Surface scattering in a film with an ellipsoidal Fermi surface: solution key

1. Premises and statement

A metal film fills 0 < z < d and is unbounded in x and y. The current flows along x. The electrons have charge −e, two spin states and one band,

ε(k) = (ħ²/2)(k_x²/m_t + k_y²/m_s + k_z²/m_n),   (1)

whose principal axes are the film axes. Here m_t is the transport mass, m_s the sideways mass and m_n the normal mass, so that v_x = ħk_x/m_t and v_z = ħk_z/m_n. The electrons are independent semiclassical particles, with Fermi statistics in the zero-temperature limit.

Bulk collisions are elastic and have one relaxation time τ for all states. At either surface a fraction p of the electrons, with 0 ≤ p < 1, is reflected specularly: k_z changes sign, and v_x is kept. The rest is re-emitted diffusely, with the equilibrium angular distribution, which is even in v_x.

The Fermi ellipsoid has semi-axes √(2m_iE_F)/ħ. Its volume, multiplied by 2/(2π)³, gives the electron density n, and differentiation gives the density of states g at the Fermi energy:

n = (2E_F)^(3/2) √(m_t m_s m_n)/(3π²ħ³),   g = dn/dE_F = 3n/(2E_F).   (2)

Define v_t = √(2E_F/m_t), v_n = √(2E_F/m_n), the normal mean free path λ = v_nτ and the reduced thickness κ = d/λ. Brackets ⟨…⟩ denote the Fermi-surface average with weight δ(ε − E_F)d³k.

Let ρ be the film resistivity and ρ₀ the bulk resistivity along x. The result to be derived is that for κ ≫ 1, to first order in 1/d, the excess Δρ = ρ − ρ₀ is

Δρ = (3/8)(1 − p) m_t √(2E_F/m_n)/(n e² d).   (3)

2. Route A: Boltzmann equation with boundary conditions

Step A1. Linearise. In a weak field E_x write the distribution as f = f₀ + f₁, with ∂f₀/∂ε = −δ(ε − E_F). The steady Boltzmann equation is, to first order in the field,

v_z ∂f₁/∂z + f₁/τ = −eE_x v_x δ(ε − E_F).

The substitution f₁ = −eE_x τ v_x δ(ε − E_F) h(z, v_z) reduces it to

τv_z ∂h/∂z + h = 1.   (4)

The bulk solution is h = 1. For v_z > 0, with ℓ = τ|v_z|, the general solution is h = 1 − A exp(−z/ℓ).

Step A2. Apply the boundary condition. Since f₁ is odd in v_x, it does not change the particle flux arriving at a surface. The diffusely emitted electrons therefore add nothing to f₁, and the specular ones give h(0, v_z) = p h(0, −v_z) for v_z > 0. The two surfaces are alike, so h(z, −v_z) = h(d − z, v_z). With q = exp(−d/ℓ) the condition reads 1 − A = p(1 − Aq), whence

A = (1 − p)/(1 − pq).   (5)

The average of h over the thickness is the same for both signs of v_z:

h_av = 1 − (1 − p)(ℓ/d)(1 − q)/(1 − pq).   (6)

Step A3. Sum the current. The mean current density is −e[2/(2π)³] times the k-integral of v_x f₁, averaged over z. The conductivity is thus

σ = e²gτ⟨v_x² h_av⟩.   (7)

Put k_i = u_i √(2m_iε)/ħ, with u a unit vector. This stretch maps the ellipsoid on a sphere with a constant Jacobian, so the Fermi-surface weight is uniform over the directions of u. On the Fermi surface v_x = v_t u_x and v_z = v_n u_z.

With μ = |u_z| one has ℓ = λμ, and the azimuthal mean of u_x² is (1 − μ²)/2. By (2), e²gτv_t² = 3ne²τ/m_t. Setting h_av = 1 gives the bulk value σ₀ = 1/ρ₀ = ne²τ/m_t. Inserting (6) gives

σ/σ₀ = 1 − [3(1 − p)/(2κ)] ∫₀¹ μ(1 − μ²) (1 − q)/(1 − pq) dμ,   q = exp(−κ/μ).   (8)

Step A4. Take the thick-film limit. The factor (1 − q)/(1 − pq) lies between 1 − q and 1, and q ≤ exp(−κ). Since ∫₀¹ μ(1 − μ²) dμ = 1/4,

σ/σ₀ = 1 − s + R,   s = 3(1 − p)/(8κ),   0 ≤ R ≤ s exp(−κ).   (9)

Inversion gives Δρ = ρ₀(s − R)/(1 − s + R). For s < 1 the ratio of this to ρ₀s lies between 1 − exp(−κ) and 1/(1 − s), and both bounds tend to 1 as κ grows. The leading term is therefore

Δρ = ρ₀s = [m_t/(ne²τ)] (3/8)(1 − p) v_nτ/d.

The relaxation time cancels, and v_n = √(2E_F/m_n) gives (3).

3. Route B: velocity correlations in equilibrium

Step B1. Relate conduction to diffusion. For degenerate independent electrons the Einstein relation and the Green–Kubo formula give

σ = e²gD,   D = ∫₀^∞ C(t) dt,   (10)

where C(t) is the equilibrium mean of v_x(0)v_x(t). No field is applied. The electrons start on the Fermi surface, at positions uniform in z.

Step B2. Find which paths keep their correlation. After a bulk collision or a diffuse reflection the mean of v_x is zero, so such paths drop out of C. On the other paths v_x and |v_z| are constant. The probability of no bulk collision up to time t is exp(−t/τ). The probability that N successive reflections are all specular is p^N. Hence

C(t) = exp(−t/τ)⟨v_x² S⟩,   (11)

where S is the mean of p^N over the starting position, and N counts the surface encounters of the specular path up to time t.

Step B3. Count the encounters. Let w = |v_z|t/d. For w ≤ 1, a fraction w of the starting points gives one encounter and the rest gives none, so

S = 1 − (1 − p)w.   (12)

For w > 1 the mean of N is still w, and N ≥ 1. Bernoulli's inequality, p^N ≥ 1 − (1 − p)N, shows that S is at least the value (12), while N ≥ 1 gives S ≤ p. The error of (12) thus lies between 0 and (1 − p)(w − 1), and it starts at the time t₀ = d/|v_z|.

Insert (12) in (11). The time integrals of exp(−t/τ) and t exp(−t/τ) are τ and τ², so

D = τ⟨v_x²⟩ − (1 − p)(τ²/d)⟨v_x²|v_z|⟩.   (13)

The error bound, weighted with exp(−t/τ) and integrated from t₀ to infinity, is (1 − p)(τ²|v_z|/d) exp(−t₀/τ). Because t₀/τ ≥ κ, the error of (13) is at most exp(−κ) times its surface term.

Step B4. Obtain the two moments by scaling. Let X be homogeneous of degree r in the velocity. Its average over the surface of energy ε then has the form c_X ε^(r/2), with c_X a constant. Introduce the auxiliary weight exp(−ε/θ) over all of k-space, where θ is any positive energy, and call the average with this weight ⟨X⟩_G. The density of states is proportional to √ε, so integration over energy gives

⟨X⟩_G = c_X θ^(r/2) Γ((r + 3)/2)/Γ(3/2).   (14)

Under this weight the velocity components are independent Gaussian variables with variances θ/m_i. Therefore

⟨v_x²⟩_G = θ/m_t,   ⟨v_x²|v_z|⟩_G = (θ/m_t) √(2θ/(πm_n)).

The ratio of gamma functions in (14) is 3/2 for r = 2 and 4/√π for r = 3. Solving for c_X and setting ε = E_F gives

⟨v_x²⟩ = 2E_F/(3m_t),   ⟨v_x²|v_z|⟩ = E_F √(2E_F/m_n)/(4m_t).   (15)

Step B5. Assemble. With g = 3n/(2E_F), equations (10), (13) and (15) give

σ = (ne²τ/m_t)[1 − (3/8)(1 − p)(τ/d)√(2E_F/m_n)].

The prefactor is 1/ρ₀. Inverting the bracket to first order in 1/d gives (3) again.

4. The orientation rule

By (2), permuting the principal axes among x, y and z changes neither n nor E_F. At equal p and d, equation (3) then gives

Δρ ∝ m_t/√m_n.

For principal masses m₁ ≤ m₂ ≤ m₃, the numerator is least for m_t = m₁ and the denominator is greatest for m_n = m₃. The two choices are compatible. Among the six assignments, Δρ is least with the lightest mass along the current and the heaviest along the film normal. Since ρ₀ ∝ m_t, this assignment also minimises ρ₀ + Δρ.

5. Zinc model film with basal-plane texture

The model is a hexagonal metal with one Fermi ellipsoid, of mass m_c along the c axis and m_a in the basal plane. Basal-plane texture puts c along the film normal. Every grain then has m_t = m_a and m_n = m_c, whatever its rotation about c. Grain boundaries are taken not to scatter.

The assumed parameters are m_a = 1 m_e and m_c = 2 m_e (m_e is the free-electron mass), n = 10²³ cm⁻³, τ = 5 fs and p = 0.2. All numbers that follow belong to this model and are not properties of real zinc. The thickness is d = 50 nm, and (2) gives E_F = 6.24 eV.

Three orientations are distinct: I, c along the normal (basal texture); II, c in the film plane across the current; III, c along the current. Resistivities are in Ω nm.

Orientation | m_t, m_n | λ (nm) | ρ₀ | Δρ from (3) | Δρ from (8)
I | m_a, m_c | 5.24 | 71.0 | 2.23 | 2.30
II | m_a, m_a | 7.41 | 71.0 | 3.15 | 3.30
III | m_c, m_a | 7.41 | 142 | 6.31 | 6.60

For basal texture κ = 9.55, and the integral (8) gives an excess 3.2 % above the leading term (3).

Basal texture (I) keeps the smallest excess, and orientation III the largest, over the whole range of the figure, which shows Δρ against d for the same masses and n, with τ = 5 fs and p = 0.2. On the logarithmic axes the leading term (3) gives three parallel lines of slope −1. The curves from the integral (8) lie above these lines where d is comparable to λ and merge with them as the film thickens.

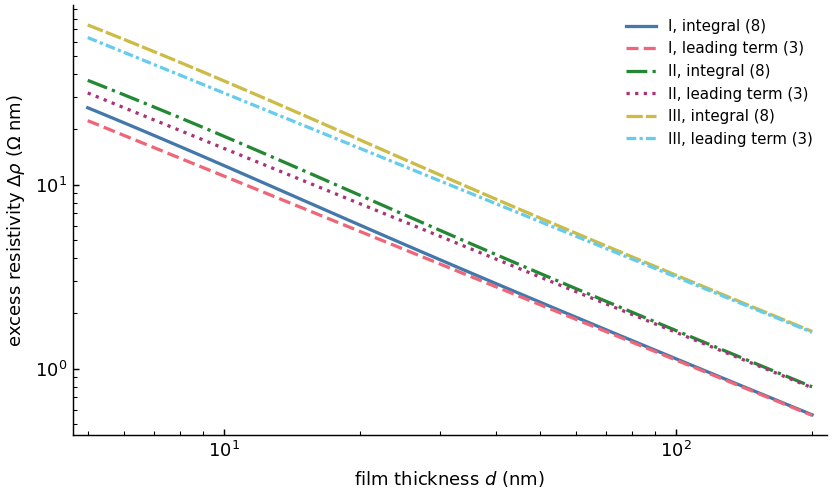

With γ = m_c/m_a, the leading terms stand in the ratio

Δρ_I : Δρ_II : Δρ_III = 1 : γ^(1/2) : γ^(3/2),

which here is 1 : 1.41 : 2.83. Basal texture has the smallest excess of the three when γ > 1, as assumed here, and the largest when γ < 1.

6. What each route assumes

Both routes assume the single band (1) aligned with the film, degenerate semiclassical electrons, and the bulk values of n, E_F and τ inside the film. Both take τ independent of the state, and p independent of angle and equal at the two surfaces. The alignment is what lets a specular reflection keep v_x and reverse v_z.

Route A assumes a steady distribution that obeys the Boltzmann equation, linear in the field, with a relaxation-time collision term. The surfaces enter as a boundary condition on that distribution. The condition κ ≫ 1 is first used in step A4, so (8) holds for any κ under these premises.

Route B assumes the Einstein relation, the Green–Kubo formula and an equilibrium ensemble uniform across the film. Bulk collisions form a Poisson process, each reflection is specular with probability p independently of the others, and each randomising event leaves zero mean v_x. The condition κ ≫ 1 enters when (12) is used for all times and when the conductivity is inverted.

Neither route uses a result of the other. Their agreement checks the factor 3/8 and the mass dependence in (3) within the premises they share.